Dear colleague,

The electric Aharonov–Bohm phase comes without force, delay or dispersion on one assumption: while the pulse is on, the potential has the same value at every point the packet reaches. A tube of finite length breaks this assumption, because the potential of its grounded surroundings reaches in through the ends. I derive the first correction below and evaluate it for your pulse of 1 μV lasting 1 ns. In a model tube with assumed dimensions it lowers the phase by a fraction 9.5 × 10⁻⁴, and it brings back a fraction 0.0059 of the time shift that a static potential step of equal phase would produce.

## Where the assumption enters

I use SI units and a nonrelativistic particle of mass $m$ and charge $q$, with $q=-e$ for the electron. A beam splitter sends one copy of a packet through each of two tubes. Three premises stay in force throughout:

- The tubes are classical sources. Their potential solves Laplace's equation at each instant, and the vector potential is set to zero.
- When the tubes are grounded the packets move freely, without image forces or scattering.
- The two arms are identical apart from the applied voltages.

In arm $j$ the normalised packet obeys

$$i\hbar\,\partial_t\psi_j=\left[\frac{\mathbf p^2}{2m}+q\,\varphi_j(\mathbf r,t)\right]\psi_j .$$

On recombination the interference term is set by the overlap $C=\langle\psi_2|\psi_1\rangle$. I define the fringe phase as $\Phi=\arg C$ and the visibility as $|C|$.

Now comes the assumption: $\varphi_j(\mathbf r,t)=V_j(t)$ wherever $\psi_j$ is present. The potential energy is then a multiple of the identity and commutes with the kinetic energy, so that

$$\psi_j(\mathbf r,t)=\exp\left[-\frac{iq}{\hbar}\int_{-\infty}^{t}V_j(t')\,dt'\right]\psi_{\rm free}(\mathbf r,t).$$

After the pulses the visibility is 1 and the phase is

$$\Phi_0=-\frac q\hbar\int (V_1-V_2)\,dt . \tag{1}$$

The prefactor of $\psi_{\rm free}$ contains neither position nor momentum. Both distributions therefore remain those of the free packet, which means no force and no delay, and $\Phi_0$ is independent of the kinetic energy. The same step applies to a neutral particle with a spatially uniform energy $-\mu B(t)$ or $-\alpha\mathcal E(t)^2/2$, where $\mu$ is a fixed moment component along the magnetic field $B$ and $\alpha$ is the polarisability in the electric field $\mathcal E$. Relative to a field-free arm it gives $\hbar^{-1}\int\mu B\,dt$ or $\hbar^{-1}\int\tfrac12\alpha\mathcal E^2\,dt$.

For your experiment I ground tube 2 and assume for tube 1 the smooth pulse

$$V(t)=V_0\cos^2\frac{\pi t}{2\tau}\quad\text{for } |t|\le\tau ,$$

with $V=0$ at other times. Its height is $V_0$ = 1 μV, its full width at half maximum is $\tau$ = 1 ns, and its area is $V_0\tau$. Equation (1) gives $\Phi_0=-qV_0\tau/\hbar$, which for the electron is +1.5193 rad.

## The potential in a finite tube

My model of tube 1 is a cylinder of radius $a$ and length $L$, centred on the origin, with axial coordinate $z$ and radial coordinate $\rho$. Its wall is at $V(t)$. Its ends at $z=\pm L/2$ are closed by grounded grids, which I treat as equipotential planes transparent to the electron, and all other conductors are grounded too. Write

$$\varphi_1(\mathbf r,t)=V(t)\,[1-u(\mathbf r)] .$$

The function $u$ is the fraction of the applied voltage that is missing at $\mathbf r$, and the assumption behind (1) is $u=0$. It is harmonic, vanishes on the wall and equals 1 on the grids. By the maximum principle it lies between 0 and 1.

Each product $J_0(k\rho)\cosh kz$ is harmonic and even in $z$. It vanishes on the wall if $k=k_n=j_n/a$, where $j_n$ is the $n$th positive zero of the Bessel function $J_0$. Inside the tube, therefore,

$$u(\rho,z)=\sum_{n=1}^\infty c_n\,J_0(k_n\rho)\,\frac{\cosh k_nz}{\cosh(k_nL/2)},\qquad c_n=\frac{2}{j_nJ_1(j_n)} . \tag{2}$$

The coefficients follow from $u=1$ on the grids and the orthogonality of the Bessel functions: $c_n$ is the ratio of $\int_0^1 sJ_0(j_ns)\,ds=J_1(j_n)/j_n$ to $\int_0^1 sJ_0^2(j_ns)\,ds=J_1^2(j_n)/2$. The first mode has $j_1$ = 2.405 and $c_1$ = 1.602.

## The first correction to the phase

The uniform part $qV(t)$ factors out as before and supplies $e^{i\Phi_0}$. What remains is the perturbation $-qV(t)u(\mathbf r)$. In the interaction picture its evolution operator $S(t,t')$ obeys

$$\partial_tS=i\,w(t)\,S,\qquad w(t)=\frac q\hbar\,V(t)\,u\!\left(\mathbf r+\frac{\mathbf p\,t}{m}\right).$$

Integrating this equation and iterating once gives the identity

$$S(\tau,-\tau)=1+i\int_{-\tau}^{\tau}w(t)\,dt-\int_{-\tau}^{\tau}dt\int_{-\tau}^{t}dt'\,w(t)\,S(t,t')\,w(t') .$$

The packet in arm 2 is the free one, so $C$ is $e^{i\Phi_0}$ times the expectation value of $S(\tau,-\tau)$ in the free packet:

$$C=e^{i\Phi_0}\,(1+i\delta+R),\qquad \delta=\frac q\hbar\int V(t)\,\langle u\rangle_t\,dt . \tag{3}$$

Here $\langle u\rangle_t$ is the average over the free packet at time $t$, and $R$ comes from the double integral. Since $S$ is unitary, the Cauchy–Schwarz inequality bounds the integrand of $R$ by $\langle w(t)^2\rangle^{1/2}\langle w(t')^2\rangle^{1/2}$. Hence

$$|R|\le\frac{\eta^2}{2},\qquad \eta=\int\langle w(t)^2\rangle^{1/2}\,dt . \tag{4}$$

To first order the phase is $\Phi=\Phi_0+\delta$.

Take an isotropic Gaussian packet whose centre moves along the axis as $z_0+vt$. Thus $z_0$ is its position at the peak of the pulse, and $K=mv^2/2$ is its kinetic energy. I require $|z_0|+v\tau<L/2$, so that the centre stays between the grids during the pulse. If the packet has its minimum rms width $\sigma$ per axis at $t=0$, its width at other times is given by $\sigma_t^2=\sigma^2+(\hbar t/2m\sigma)^2$.

The average of a harmonic function over a sphere equals its value at the centre. This applies to every sphere around the packet's centre that fits inside the tube, so

$$\langle u\rangle_t=u(0,z_0+vt),$$

with an error no larger than the probability of finding the electron outside the largest such sphere. If that sphere has radius $b$, at least one Cartesian coordinate of an outside point differs from the centre by more than $b/\sqrt3$. The probability is therefore below $3\exp(-b^2/6\sigma_t^2)$. I drop these tails from here on, and the packet's width then disappears from $\delta$:

$$\Phi=\Phi_0\,(1-\varepsilon),\qquad \varepsilon=\frac{1}{V_0\tau}\int V(t)\,u(0,z_0+vt)\,dt . \tag{5}$$

The fractional correction $\varepsilon=-\delta/\Phi_0$ is the missing fraction of the voltage, averaged along the path with the pulse as weight. It is positive, so the finite tube reduces the magnitude of the phase for either sign of charge or voltage.

To do the integral, expand $\cosh k_n(z_0+vt)$ in (2). The part odd in $t$ drops out because the pulse is even. With $\cos^2(\pi t/2\tau)=[1+\cos(\pi t/\tau)]/2$, the even part needs

$$F(x)=\frac1\tau\int_{-\tau}^{\tau}\cos^2\frac{\pi t}{2\tau}\,\cosh\frac{xt}{\tau}\,dt=\frac{\sinh x}{x}-\frac{x\sinh x}{\pi^2+x^2}=\frac{\pi^2\sinh x}{x\,(\pi^2+x^2)} .$$

The result is

$$\varepsilon=\sum_{n=1}^\infty\varepsilon_n,\qquad \varepsilon_n=c_n\,F(x_n)\,\frac{\cosh k_nz_0}{\cosh(k_nL/2)},\qquad x_n=k_nv\tau . \tag{6}$$

The terms alternate in sign, as $J_1(j_n)$ does, and they decrease in magnitude for two reasons. First, $x^2[J_0^2(x)+J_1^2(x)]$ has the nonnegative derivative $2xJ_0^2(x)$, so $|c_n|$ falls with $n$. Second, $\cosh kz/\cosh(kL/2)$ falls with $k$ at every point between the grids. It follows that

$$\varepsilon_1+\varepsilon_2<\varepsilon<\varepsilon_1 ,$$

and I use the first mode for the numbers below.

For a centred pulse, $z_0=0$, let $d=L/2-v\tau$ be the distance from the packet to the nearer grid when the pulse begins or ends. For $x_1\gg1$ the hyperbolic functions reduce to exponentials, and

$$\varepsilon_1\simeq\frac{\pi^2c_1}{x_1(\pi^2+x_1^2)}\,e^{-j_1d/a} .$$

The correction thus falls exponentially with the clearance measured in tube radii.

## Force, delay and dispersion

The same $u$ produces the axial force $qV(t)\,\partial_zu$. A derivative of a harmonic function is harmonic, so its average over the packet is again its value at the centre. To first order in $V_0$ the mean force is

$$f(t)=qV(t)\,\partial_zu(0,z_0+vt).$$

By Ehrenfest's theorem the mean position after the pulse is $z_0+vt+\Delta z+t\,\Delta p/m$, where

$$\Delta p=\int f\,dt=\hbar\,\frac{\partial\delta}{\partial z_0},\qquad \Delta z=-\frac1m\int t\,f\,dt=-\frac\hbar m\,\frac{\partial\delta}{\partial v} . \tag{7}$$

The second form of each follows by differentiating $\delta$ under the integral sign. For the first mode the momentum transfer is

$$\Delta p=-\hbar k_1\Phi_0\,\varepsilon_1\tanh k_1z_0 .$$

It vanishes for a centred pulse, since the impulses of the two halves cancel. The displacement survives, and the packet arrives downstream with a delay $\Delta t=-\Delta z/v$. With $dK=mv\,dv$, equation (7) gives for $z_0=0$

$$\Delta t=\hbar\,\frac{\partial\Phi}{\partial K}=-\frac{\hbar\Phi_0}{2K}\,\varepsilon_1G(x_1), \tag{8}$$

$$G(x)=\frac{xF'(x)}{F(x)}=x\coth x-1-\frac{2x^2}{\pi^2+x^2} .$$

Delay and dispersion are therefore one quantity, up to the factor $\hbar$.

Your null test has to distinguish this from a static step, in which the electron enters and leaves a region of length $\ell$ held at $V_0$. There the momentum changes to $\sqrt{2m(K-qV_0)}$. To first order in $qV_0/K$ the phase and the change in transit time are

$$\Phi_{\rm st}=\frac{\ell}{\hbar}\left[\sqrt{2m(K-qV_0)}-\sqrt{2mK}\right]\simeq-\frac{qV_0\ell}{\hbar v},\qquad \Delta t_{\rm st}\simeq\frac{qV_0\ell}{2Kv}=-\frac{\hbar\Phi_{\rm st}}{2K} .$$

Choose $\ell=v\tau$ at the working energy, so that $\Phi_{\rm st}=\Phi_0$. Then

$$\frac{\Delta t}{\Delta t_{\rm st}}=\varepsilon_1\,G(x_1) . \tag{9}$$

This ratio measures how much of the static step's dispersion the pulsed tube retains.

## The size in your setting

I assume $K$ = 10 eV, $a$ = 0.5 mm, $L$ = 5 mm and $\sigma$ = 1 μm, so the following numbers belong to this model. The speed is 1.88 × 10⁶ m/s and the decay length $1/k_1$ is 0.208 mm. For a centred pulse the clearance is $d$ = 0.624 mm, with $x_1$ = 9.02 and $G(x_1)$ = 6.24.

Equation (6) gives $\varepsilon_1$ = 9.53 × 10⁻⁴. The phase correction is $\delta$ = −0.00145 rad, which takes the phase from 1.5193 rad to 1.5178 rad.

Each term dropped on the way has a bound:

- **Higher modes.** They change $\varepsilon$ by less than $|\varepsilon_2|$, which is a fraction 0.0012 of $\varepsilon_1$.
- **Gaussian tails.** Since $d>a$, a sphere of radius $b=a$ fits throughout the pulse. The exponent $b^2/6\sigma_t^2$ is then at least 4.2 × 10⁴.
- **Higher orders.** For the first mode, $J_0^2\le1$ and the Gaussian average of $\cosh^2k_1z$ give $\langle u^2\rangle_t\le e^{2k_1^2\sigma_t^2}\langle u\rangle_t^2$. Thus $\eta\le e^{k_1^2\sigma_\tau^2}|\delta|$, and (4) limits $|R|$ to 1.0 × 10⁻⁶. By (3), this also bounds the loss of visibility.

The packet is displaced forward by 5.6 × 10⁻¹³ m. The delay (8) is −3.0 × 10⁻¹⁹ s, and its negative sign means an early arrival: a positive pulse draws the electron towards the middle of the tube, speeding it up in the first half and slowing it in the second. The corresponding dispersion $\partial\Phi/\partial K$ is −4.5 × 10⁻⁴ rad/eV. The static step of equal phase gives a delay of −5.0 × 10⁻¹⁷ s.

With the other parameters fixed, the correction depends on the assumed length as follows.

| $L$ (mm) | $\varepsilon_1$ | $\delta$ (rad) | $\Delta t/\Delta t_{\rm st}$ |
|---|---|---|---|
| 5 | 9.5 × 10⁻⁴ | −0.0014 | 0.0059 |
| 6 | 8.6 × 10⁻⁵ | −1.3 × 10⁻⁴ | 5.4 × 10⁻⁴ |
| 7 | 7.8 × 10⁻⁶ | −1.2 × 10⁻⁵ | 4.8 × 10⁻⁵ |
| 8 | 7.0 × 10⁻⁷ | −1.1 × 10⁻⁶ | 4.4 × 10⁻⁶ |

## Detecting it and removing it

Because $\delta$ is linear in $V_0$, a plot of phase against pulse height stays straight at this order, with its slope multiplied by $1-\varepsilon$. A scan of the pulse timing separates the correction from (1), since $\Phi_0$ is independent of $z_0$ while $\varepsilon_1$ varies as $\cosh k_1z_0$.

Suppose the pulse comes late by an assumed 0.1 ns in the tube of length 5 mm. Then $z_0$ = 0.188 mm, and $\varepsilon_1$ grows by a factor of 1.44. The fringe moves by −6.3 × 10⁻⁴ rad relative to the centred pulse, and the electron's kinetic energy changes by $v\,\Delta p$ = −8.9 × 10⁻⁹ eV.

Since $\varepsilon<\varepsilon_1$, a centred pulse keeps the first-order fractional correction below a chosen tolerance $\varepsilon_*$ provided that

$$L\ge\frac{2a}{j_1}\,\operatorname{arcosh}\frac{c_1F(x_1)}{\varepsilon_*} .$$

For $\varepsilon_*$ = 1 × 10⁻⁶ the model tube needs a length of 7.85 mm, and each further factor of ten costs another 0.96 mm. These results hold under the three premises stated at the start, for grounded end grids and an isotropic Gaussian packet that travels on the axis and stays between the grids during the pulse.

The phase reduction $\varepsilon_1$ and the delay ratio $\Delta t/\Delta t_{\rm st}$ fall exponentially with the tube length along parallel lines, the delay ratio staying higher by the factor $G(x_1)$ = 6.24. The plot shows both for a centred pulse with $\tau$ = 1 ns, $K$ = 10 eV and $a$ = 0.5 mm. At the marked length of 7.85 mm the phase correction meets the tolerance, while the tube still retains a fraction 6.2 × 10⁻⁶ of the static step's delay.

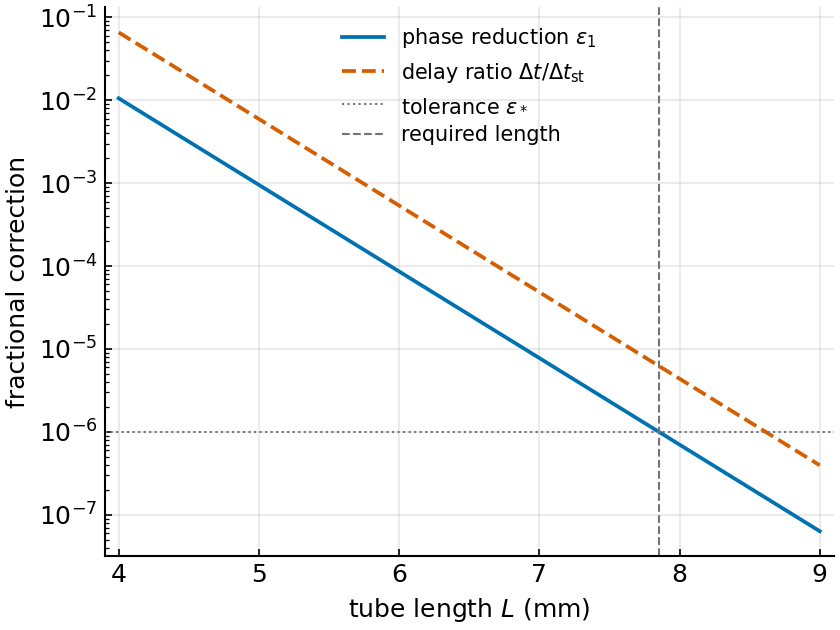

With best regards from the theory side